# Office hours: the blocking grain boundary in polycrystalline silicon

**Lecturer:** Here is the problem.

> A column of n-type polycrystalline silicon carries current perpendicular to its grain boundaries, which are flat, parallel and 5000 nm apart. The temperature is 300 K. Each grain holds 10¹⁵ cm⁻³ immobile, fully ionised donors, spread evenly. Each boundary core is a thin plane with trapped electrons, and it raises the electron energy at the core by $e\phi_0$, with an assumed $\phi_0$ = 0.3 V. The relative permittivity is 11.7 (compiled value for silicon at 300 K, Ioffe Institute). The electron mobility is an assumed 100 cm² V⁻¹ s⁻¹ everywhere in the grains, and the mean effective mass is an assumed 0.3 electron masses.
>
> Find (a) the width of the depleted layer on each side of a core and the peak field, (b) the core charge per area, (c) the ratio of the bulk conductivity to that of the space-charge layers, (d) the small-signal resistance of one boundary times its area, and the conductivity of the column, and (e) the change in the boundary resistance when the donor density doubles at fixed core charge.

**Student:** Before any algebra, the sign. The core is negative, so its potential is negative. Why is $\phi_0$ positive?

**Lecturer:** By convention. Let $\psi$ be the electrostatic potential, zero in the grain interior, and define $\phi=-\psi$. An electron then has the extra energy $+e\phi$, with $e>0$. So $\phi$ is the barrier in volts, and it is positive near the core. Let $x$ be the distance from the core into the right-hand grain. The left-hand grain is the mirror image.

## The shape of the barrier

**Student:** Then I need the charge density. Electrons are repelled, donors stay. I would write $\rho=eN$ near the core and zero further in.

**Lecturer:** That is the depletion approximation. Take $\rho=eN$ for $0<x<L$ and a neutral, field-free grain beyond $L$. Poisson's equation $\psi''=-\rho/\varepsilon$, with $\varepsilon=\varepsilon_r\varepsilon_0$, becomes

$$\phi''=\frac{eN}{\varepsilon},\qquad \phi(L)=0,\qquad \phi'(L)=0 .$$

Integrate twice from $L$ inwards:

$$\phi(x)=\frac{eN}{2\varepsilon}(L-x)^2=\phi_0\left(1-\frac{x}{L}\right)^2,\qquad L=\sqrt{\frac{2\varepsilon\phi_0}{eN}} .$$

The second form follows from setting $\phi(0)=\phi_0$.

**Student:** Numbers. The permittivity is $\varepsilon$ = 1.04 × 10⁻¹² C V⁻¹ cm⁻¹ and the donor charge density is $eN$ = 1.60 × 10⁻⁴ C cm⁻³. Twice the first, times 0.3 V, divided by the second, gives $L^2$ = 3.88 × 10⁻⁹ cm². So $L$ = 623 nm.

**Lecturer:** The two layers at one boundary take up 1250 nm, which is less than the spacing of 5000 nm. Each grain therefore keeps a neutral interior, as we supposed. The field is largest at the core:

$$|\phi'(0)|=\frac{2\phi_0}{L},$$

which is 9630 V/cm. That completes part (a).

## The charge on the core

**Student:** For part (b) I use neutrality. The donors in the layer carry $eNL$ per area, so the core carries $-eNL$.

**Lecturer:** How many layers does the core face?

**Student:** Two. So the magnitude is $2eNL$. But could I see that from the field, without counting?

**Lecturer:** Put a flat Gauss box around the core. The electric field is $-\psi'=\phi'$. On the right it is $-2\phi_0/L$, pointing towards the core, and on the left it is $+2\phi_0/L$, again pointing towards the core. The jump from left to right, times $\varepsilon$, is the core charge per area, $-4\varepsilon\phi_0/L$. Its magnitude is

$$Q=\frac{4\varepsilon\phi_0}{L}=2eNL=\sqrt{8\varepsilon eN\phi_0} .$$

**Student:** That gives $Q$ = 2.00 × 10⁻⁸ C/cm², or 1.25 × 10¹¹ trapped electrons per cm². The 8 under the root, where a single junction would have 2, is the factor of two from the two sides, squared.

**Lecturer:** Yes.

**Student:** I still object to the sharp edge at $L$. The barrier goes to zero there, so the electrons can't be absent.

**Lecturer:** Then keep them. Let the electrons follow Boltzmann statistics, which requires a non-degenerate grain, so that $n=N e^{-e\phi/kT}$. Poisson's equation becomes

$$\phi''=\frac{eN}{\varepsilon}\left(1-e^{-e\phi/kT}\right).$$

Multiply by $2\phi'$ and integrate from the interior, where $\phi$ and $\phi'$ vanish:

$$(\phi')^2=\frac{2eN}{\varepsilon}\left[\phi-\frac{kT}{e}\left(1-e^{-e\phi/kT}\right)\right].$$

At the core, the first term alone gives the depletion result. With $u=e\phi_0/kT$, the core charge at the same $\phi_0$ is therefore multiplied by $\sqrt{1-(1-e^{-u})/u}$.

**Student:** The thermal voltage $kT/e$ is 0.02585 V, so $u$ = 0.3 V / 0.02585 V = 11.6. The factor is 0.956.

**Lecturer:** So the electrons at the edge lower the core charge by 4.4 percent. I keep the depletion profile for the rest of the problem.

## Why the field drives no current by itself

**Student:** Now the resistance. There is a large field in the layer, and there are some electrons. Ohm's law with that field gives a current at zero bias, which is absurd.

**Lecturer:** It is absurd because you left out diffusion. The electron current density is

$$j=e\mu n\,\phi'+eD\,\frac{dn}{dx},\qquad D=\frac{\mu kT}{e},$$

where the field is $\phi'$ and the second relation is Einstein's, valid for a non-degenerate gas. Insert $n=Ne^{-e\phi/kT}$. Then $dn/dx=-(e/kT)\,n\,\phi'$, and the two terms cancel at every $x$.

**Student:** So what drives the current under bias?

**Lecturer:** The gradient of the electron quasi-Fermi level $E_F$. The same equation can be written as

$$j=\frac{\sigma(x)}{e}\frac{dE_F}{dx},\qquad \sigma(x)=e\mu n(x).$$

At small bias the gradient is already of first order, so $\sigma$ may take its equilibrium value:

$$\sigma(x)=\sigma_b\,e^{-e\phi(x)/kT},\qquad \sigma_b=eN\mu .$$

In steady state $j$ is the same at every $x$. The drop in $E_F/e$ across the layers is then $j\int dx/\sigma(x)$. I take the core plane itself to add no resistance, and electrons to carry all the current.

## The average that matters

**Student:** So the layers have a lower mean conductivity. I would average the barrier first. The mean of $(1-x/L)^2$ over the layer is 1/3, so the ratio should be $e^{u/3}$, which is 47.9.

**Lecturer:** The slices are in series. Which quantity adds in series?

**Student:** Resistance. So I have to average $1/\sigma$, not $\phi$.

**Lecturer:** Then define $\sigma_{gb}$ as the conductivity of a uniform slab of thickness $2L$ with the same resistance as the two layers. By symmetry,

$$\frac{\sigma_b}{\sigma_{gb}}=\frac1L\int_0^L e^{u(1-x/L)^2}dx=\int_0^1e^{us^2}ds,\qquad s=1-\frac{x}{L}.$$

**Student:** The integrand reaches $e^u$ at the core. Why not say that the ratio is $e^u$?

**Lecturer:** Because it reaches that value at one point. Substitute $y=u(1-s^2)$, so that $ds=-dy/(2us)$ and $s=\sqrt{1-y/u}$:

$$\int_0^1e^{us^2}ds=\frac{e^u}{2u}\int_0^u\frac{e^{-y}}{\sqrt{1-y/u}}\,dy .$$

As $u$ grows without bound, the last integral tends to $\int_0^\infty e^{-y}dy=1$. Hence

$$\boxed{\frac{\sigma_b}{\sigma_{gb}}\simeq\frac{e^u}{2u},\qquad u=\frac{e\phi_0}{kT}\gg1 .}$$

**Student:** The denominator still looks like an accident of the substitution.

**Lecturer:** It is a width. Close to the core, $\phi\approx\phi_0(1-2x/L)$. The local resistivity therefore falls as $e^{-x/\delta}$, with

$$\delta=\frac{L}{2u}.$$

Each side of the boundary acts like a slab of thickness $\delta$ with the peak resistivity $e^u/\sigma_b$. Spreading that resistance over the full width $L$ gives the factor $\delta/L=1/(2u)$.

**Student:** With $u$ = 11.6, $e^u$ is 1.10 × 10⁵ and $2u$ is 23.2. The ratio is 4720. My averaged barrier was far too low, and $e^u$ was too high by the factor $2u$. But is this $u$ large enough?

**Lecturer:** Do the integral numerically and compare. It gives 4960, so the boxed formula is low by 4.8 percent. The expansion $1/\sqrt{1-y/u}=1+y/(2u)+\dots$ explains the sign: the first correction multiplies the boxed result by $1+1/(2u)$, which is 1.04. I use the boxed form in part (d).

The barrier $\phi_0$ is varied in the plot, at a fixed temperature of 300 K, and the ratio $\sigma_b/\sigma_{gb}$ is drawn from the full integral, the boxed formula and your two earlier guesses. The boxed formula departs from the integral at low barriers and closes in on it as the barrier grows. Your averaged barrier falls ever further below the integral, and $e^u$ stays above it.

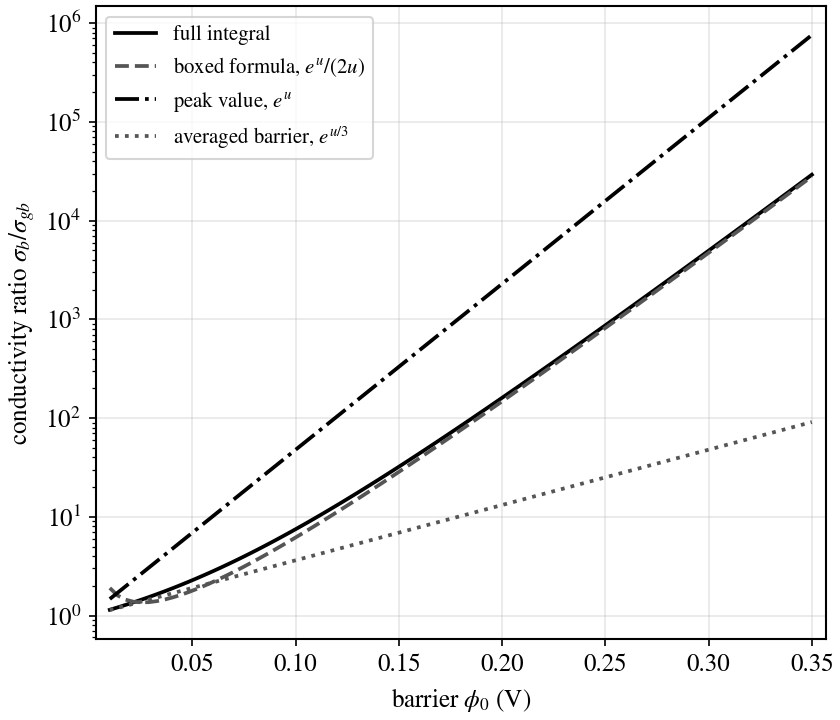

## Is local conduction allowed here?

**Student:** You have squeezed the resistance into a width $\delta$ = 26.8 nm. Ohm's law at a point needs electrons that scatter within that distance.

**Lecturer:** That is a premise, so test it for this model. The Drude relation gives the scattering time $\tau=\mu m/e$, where $m$ is the effective mass, and the mean thermal speed is $\bar v=\sqrt{8kT/(\pi m)}$.

**Student:** I get $\tau$ = 1.71 × 10⁻¹⁴ s and $\bar v$ = 1.96 × 10⁷ cm/s. The mean free path $\bar v\tau$ is 3.35 nm.

**Lecturer:** That is less than one fifth of $\delta$. The assumed mobility and mass are consistent with a local conductivity on the scale of the barrier top.

**Student:** And if I had assumed a mobility ten times larger?

**Lecturer:** The mean free path would be ten times larger too, and so longer than $\delta$. The premise would fail, and the derivation with it.

## The resistance of a boundary

**Student:** For part (d), the resistance times area is the slab thickness over its conductivity:

$$R_{gb}A=\frac{2L}{\sigma_{gb}}\simeq\frac{2\delta\,e^u}{\sigma_b}.$$

The bulk conductivity is $eN\mu$ = (1.60 × 10⁻⁴ C cm⁻³) × (100 cm² V⁻¹ s⁻¹) = 0.0160 S/cm. Twice $\delta$ is 5.37 × 10⁻⁶ cm. Multiplying by $e^u$ and dividing by $\sigma_b$, I get $R_{gb}A$ = 36.7 Ω cm².

**Lecturer:** And the neutral part of one grain?

**Student:** Its length is $d-2L$, so its resistance times area is $(d-2L)/\sigma_b$ = 0.0234 Ω cm². But the depleted layers fill 25 percent of the column. How can they reduce the conductivity by more than that percentage?

**Lecturer:** A volume fraction would limit the loss if the depleted and neutral parts lay side by side. Here each electron has to pass through both. One period of the column contains one boundary and one neutral interior, so

$$\sigma_{col}=\frac{d}{R_{gb}A+(d-2L)/\sigma_b}.$$

**Student:** That is 1.36 × 10⁻⁵ S/cm, against 0.0160 S/cm in the grain interior. The boundary takes 99.94 percent of the applied voltage.

**Lecturer:** And that voltage per boundary has to stay well below $kT/e$, since we kept the equilibrium conductivity.

## Doubling the donors

**Student:** Part (e) looks easy. Twice the donors, twice the electrons, half the resistance.

**Lecturer:** You held the barrier fixed. The problem holds the core charge fixed. Solve the charge formula for the barrier:

$$\phi_0=\frac{Q^2}{8\varepsilon eN},\qquad L=\frac{Q}{2eN}.$$

**Student:** So doubling $N$ halves both. The barrier drops to 0.150 V and each layer shrinks to 311 nm. Then $u$ halves as well, and $\delta=L/(2u)$ does not change.

**Lecturer:** In general,

$$\delta=\frac{2\varepsilon kT}{eQ},$$

so the core charge and the temperature set it. What happens to $2\delta e^u/\sigma_b$?

**Student:** The exponential goes from $e^u$ to $e^{u/2}$, and $\sigma_b$ doubles at fixed mobility. The new resistance is the old one times

$$\frac{R'_{gb}}{R_{gb}}\simeq\frac12e^{-u/2},$$

which is 0.00151. My factor of one half is there, but the exponential does most of the work.

**Lecturer:** The new $u$ is smaller, so compare with the full integral $\int_0^1e^{us^2}ds$ in both cases. The ratio is then 0.00162. Both evaluations put the new resistance below one hundredth of the old one.

## Other carriers and signs

**Student:** Would the formula survive if the mobile carriers had charge $-ze$ instead of $-e$?

**Lecturer:** Their energy rises by $ze\phi$, so their density contains $e^{-ze\phi/kT}$. If the immobile dopants still provide the space charge, $\phi(x)$, $L$ and $Q$ stay as they are. In the conductivity ratio, replace $u$ by $ze\phi_0/kT$:

$$\frac{\sigma_b}{\sigma_{gb}}\simeq\frac{e^{ze\phi_0/kT}}{2ze\phi_0/kT},\qquad ze\phi_0\gg kT .$$

**Student:** And for immobile acceptors with a positive core?

**Lecturer:** Reverse every charge and take $\phi=+\psi$. The positive carriers are now repelled, and the same three formulas follow.

**Student:** Then my answer sheet reads:

| Part | Quantity | Result |
|---|---|---|
| (a) | layer width $L$ | 623 nm |
| (a) | peak field | 9630 V/cm |
| (b) | core charge $Q$, negative in sign | 2.00 × 10⁻⁸ C/cm² |
| (c) | $\sigma_b/\sigma_{gb}$, boxed formula | 4720 |
| (d) | $R_{gb}A$ | 36.7 Ω cm² |
| (d) | column conductivity | 1.36 × 10⁻⁵ S/cm |
| (e) | $R'_{gb}/R_{gb}$, leading form | 0.00151 |

**Lecturer:** Those are the model's values for the assumed barrier, mobility and mass.